# How fast does the saturated zone move into a zeolite pellet that pumps nitrogen?

**Question.** A flat zeolite pellet sits at 77 K in a capture pump. Its rim and back face are sealed, and its front face is open to nitrogen at a constant pressure of 1 Pa. The pellet starts empty and is 0.5 mm thick. I treat a sorbed molecule as stuck for good, so I expect a full zone that grows inward from the open face. How does the depth of this zone grow with time, how does the uptake rate change, and when is the pellet full? I would also like to know what is lost by assuming a straight-line gas profile in the full zone.

---

## Answer

In the limit where the pores hold far less gas than the sorbent, the depth of the full zone is

$$s(t)=\sqrt{\frac{2Dn_0t}{q_s}},$$

and the uptake rate falls as $t^{-1/2}$ until the front reaches the back face. The derivation below keeps the pore gas and takes the limit at the end, so it also gives the error of the straight-line profile.

### Premises and conventions

Let $x$ be the depth below the open face, and let everything depend on $x$ and $t$ alone.

- $n(x,t)$ is the number of gas molecules per unit **pore** volume. The pores take up a fraction $\varepsilon$ of the pellet.
- $q(x,t)$ is the number of sorbed molecules per unit **pellet** volume, with capacity $q_s$.
- $J$ is the number of molecules crossing unit **pellet** area per unit time, counted positive inward. It obeys $J=-D\,\partial n/\partial x$ with constant $D$. This defines the effective pore diffusivity, so porosity and tortuosity are already inside $D$.
- Sorbed molecules do not move. Sorption is immediate and irreversible: wherever $n>0$, the sorbent is full, $q=q_s$.
- The temperature is uniform and constant, and the gas density at the mouth is held at $n(0,t)=n_0$.
- At $t=0$ the pellet is empty, $n=q=0$.

### Step 1: why the front is sharp

Where gas has arrived, $q=q_s$. Where it has not arrived, $n=0$, so there is no flux and $q$ keeps its initial value of zero. The sorbed density therefore jumps from $q_s$ to zero at a depth $x=s(t)$, with $s(0)=0$.

The gas density is continuous there, because a jump in $n$ would demand an infinite diffusive flux. Hence $n(s,t)=0$.

### Step 2: the equations

Inside the full zone $q$ no longer changes, so a net inflow into a thin slice can alter the pore gas alone:

$$\varepsilon\frac{\partial n}{\partial t}=-\frac{\partial J}{\partial x}=D\frac{\partial^2 n}{\partial x^2},\qquad 0<x<s(t). \tag{1}$$

When the front advances by $ds$, it fills $q_s\,ds$ sites per unit area. The pore gas in this new slice contributes nothing at first order, since $n(s,t)=0$, and no flux leaves ahead of the front. The molecules must arrive from behind:

$$q_s\frac{ds}{dt}=-D\left.\frac{\partial n}{\partial x}\right|_{x=s}. \tag{2}$$

Equations (1) and (2), with $n(0,t)=n_0$, $n(s,t)=0$ and $s(0)=0$, form a one-phase Stefan problem. Its solution is unique, so it suffices to find one.

### Step 3: solving for the gas profile

Try a profile that depends on the single variable

$$\eta=\frac{x}{2\sqrt{Dt/\varepsilon}}.$$

With primes for derivatives with respect to $\eta$, the chain rule gives

$$\frac{\partial n}{\partial t}=-\frac{\eta}{2t}\,n',\qquad \frac{\partial^2 n}{\partial x^2}=\frac{\varepsilon}{4Dt}\,n''.$$

Equation (1) becomes $n''=-2\eta\,n'$. One integration gives $n'\propto e^{-\eta^2}$, and a second gives a constant plus a multiple of $\operatorname{erf}\eta$.

This profile is monotonic in $\eta$, so its zero lies at one fixed value $\eta=\lambda$. The front position and the profile are then

$$s=2\lambda\sqrt{\frac{Dt}{\varepsilon}},\qquad n=n_0\left[1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right]. \tag{3}$$

Both boundary values are met, and $\lambda$ remains to be found.

### Step 4: fixing the front speed

Put (3) into (2). The two sides are

$$q_s\lambda\sqrt{\frac{D}{\varepsilon t}}=\frac{n_0\,e^{-\lambda^2}}{\sqrt{\pi}\,\operatorname{erf}\lambda}\sqrt{\frac{\varepsilon D}{t}}.$$

The time cancels, which confirms that a constant $\lambda$ works. Rearranging,

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\beta,\qquad \beta\equiv\frac{\varepsilon n_0}{q_s}. \tag{4}$$

The left side is a product of positive increasing functions and runs from zero to infinity, so there is one positive root. The number $\beta$ compares the gas that the pores hold at mouth density with the sorbed capacity.

### Step 5: the limit of large capacity

For small $\lambda$, use $\operatorname{erf}\lambda=\frac{2}{\sqrt\pi}\left(\lambda-\frac{\lambda^3}{3}+\dots\right)$ and $e^{\lambda^2}=1+\lambda^2+\dots$. Equation (4) becomes

$$2\lambda^2+\tfrac43\lambda^4+\dots=\beta
\quad\Longrightarrow\quad
2\lambda^2=\beta-\tfrac13\beta^2+\dots$$

Since $s^2=4\lambda^2Dt/\varepsilon$, this gives

$$s(t)=\sqrt{\frac{2Dn_0t}{q_s}}\left(1-\frac{\beta}{6}+O(\beta^2)\right). \tag{5}$$

The leading term is the stated law.

The straight-line profile follows from the same limit. At fixed $x/s$, the ratio $\operatorname{erf}(\lambda x/s)/\operatorname{erf}\lambda$ tends to $x/s$ as $\lambda\to0$, so

$$n\to n_0\left(1-\frac{x}{s}\right).$$

The gradient is then $-n_0/s$, and (2) reduces to $q_s\,ds/dt=Dn_0/s$. Integrating $s\,ds=(Dn_0/q_s)\,dt$ from $s(0)=0$ returns the leading term of (5). The front slows because the same density difference drives gas through an ever thicker full zone.

### Step 6: the uptake rate

The uptake rate per unit area is the flux at the mouth. From (3),

$$J_0(t)=-D\left.\frac{\partial n}{\partial x}\right|_{x=0}=\frac{n_0}{\operatorname{erf}\lambda}\sqrt{\frac{\varepsilon D}{\pi t}}. \tag{6}$$

Because $\lambda$ is constant, the $t^{-1/2}$ dependence holds for any $\beta$ under the premises, not just in the limit. Inserting the expansion of $\lambda$ gives

$$J_0(t)=\sqrt{\frac{Dn_0q_s}{2t}}\left(1+\frac{\beta}{3}+O(\beta^2)\right). \tag{7}$$

Integrating (6) over time gives the total uptake per unit area, $2tJ_0$. To leading order this is $\sqrt{2Dn_0q_st}=q_ss$: the capacity of the zone already filled.

### Step 7: when the pellet is full

The sealed back face at $x=L$ has no effect before the front arrives, because there is no gas ahead of the front. Setting $s=L$ in the leading law gives

$$t_L=\frac{q_sL^2}{2Dn_0}. \tag{8}$$

After that, every sorption site is taken. The pores can still accept some gas while their density rises toward $n_0$, but this is less than $\varepsilon n_0L$ per unit area, hence less than a fraction $\beta$ of the sorbed amount $q_sL$. The $t^{-1/2}$ law therefore ends when the front reaches the back.

### Numbers for your pellet

The pressure, temperature and thickness are yours. For the pellet itself I use a model with these assumed parameters:

- effective diffusivity $D$ = 10⁻⁶ m²/s
- capacity $q_s$ = 3 × 10²⁷ m⁻³
- pore fraction $\varepsilon$ = 0.3

The results belong to this model, not to a particular zeolite.

Taking the nitrogen at the mouth as an ideal gas at the pellet temperature, $n_0=p/(k_BT)$ = 9.41 × 10²⁰ m⁻³. Then $\beta$ = 9.41 × 10⁻⁸, and the relative correction to the front position in (5), $\beta/6$, is 1.57 × 10⁻⁸. The leading formulas suffice for the three figures given here.

| Quantity | Value |
|---|---|
| Front depth after 3600 s | 47.5 µm |
| Uptake rate after 3600 s | 1.98 × 10¹⁹ m⁻² s⁻¹ |
| Time to fill the pellet | 3.99 × 10⁵ s, or 4.61 days |
| Uptake rate as the front reaches the back | 1.88 × 10¹⁸ m⁻² s⁻¹ |

By (8), half the thickness would fill in a quarter of the time. In your pellet, the first half of the capacity is therefore used in the first quarter of the filling time, and the second half takes the remaining three quarters.

The curve steepens with depth, because each further step of the front takes longer than the one before. It shows the time the front needs to reach a given depth by the leading law, for your pellet at 77 K and 1 Pa with the assumed $D$ and $q_s$. The marked lines cross on the curve at half the thickness, which is reached after 1.15 days.

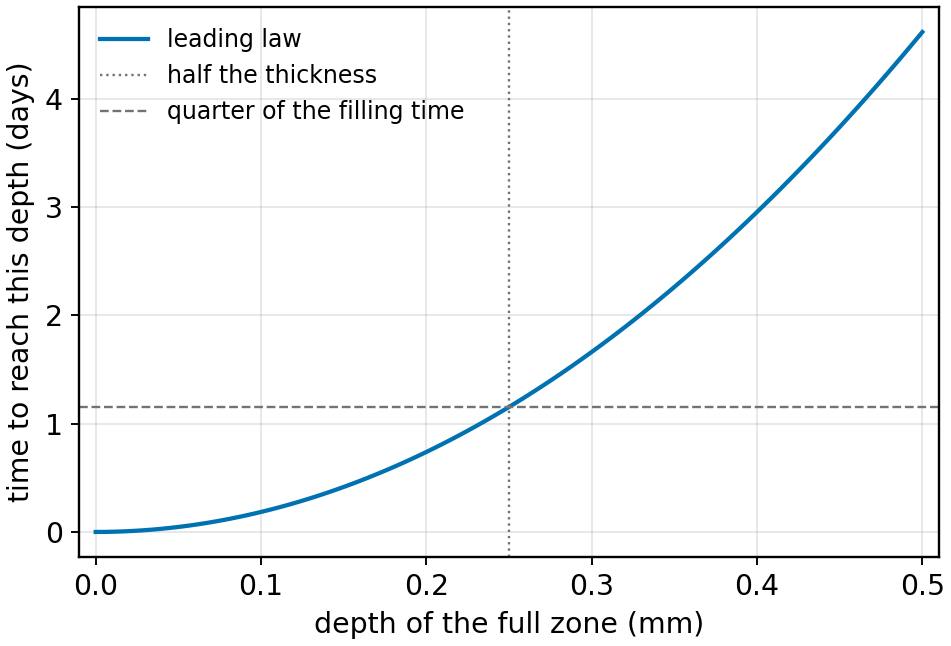

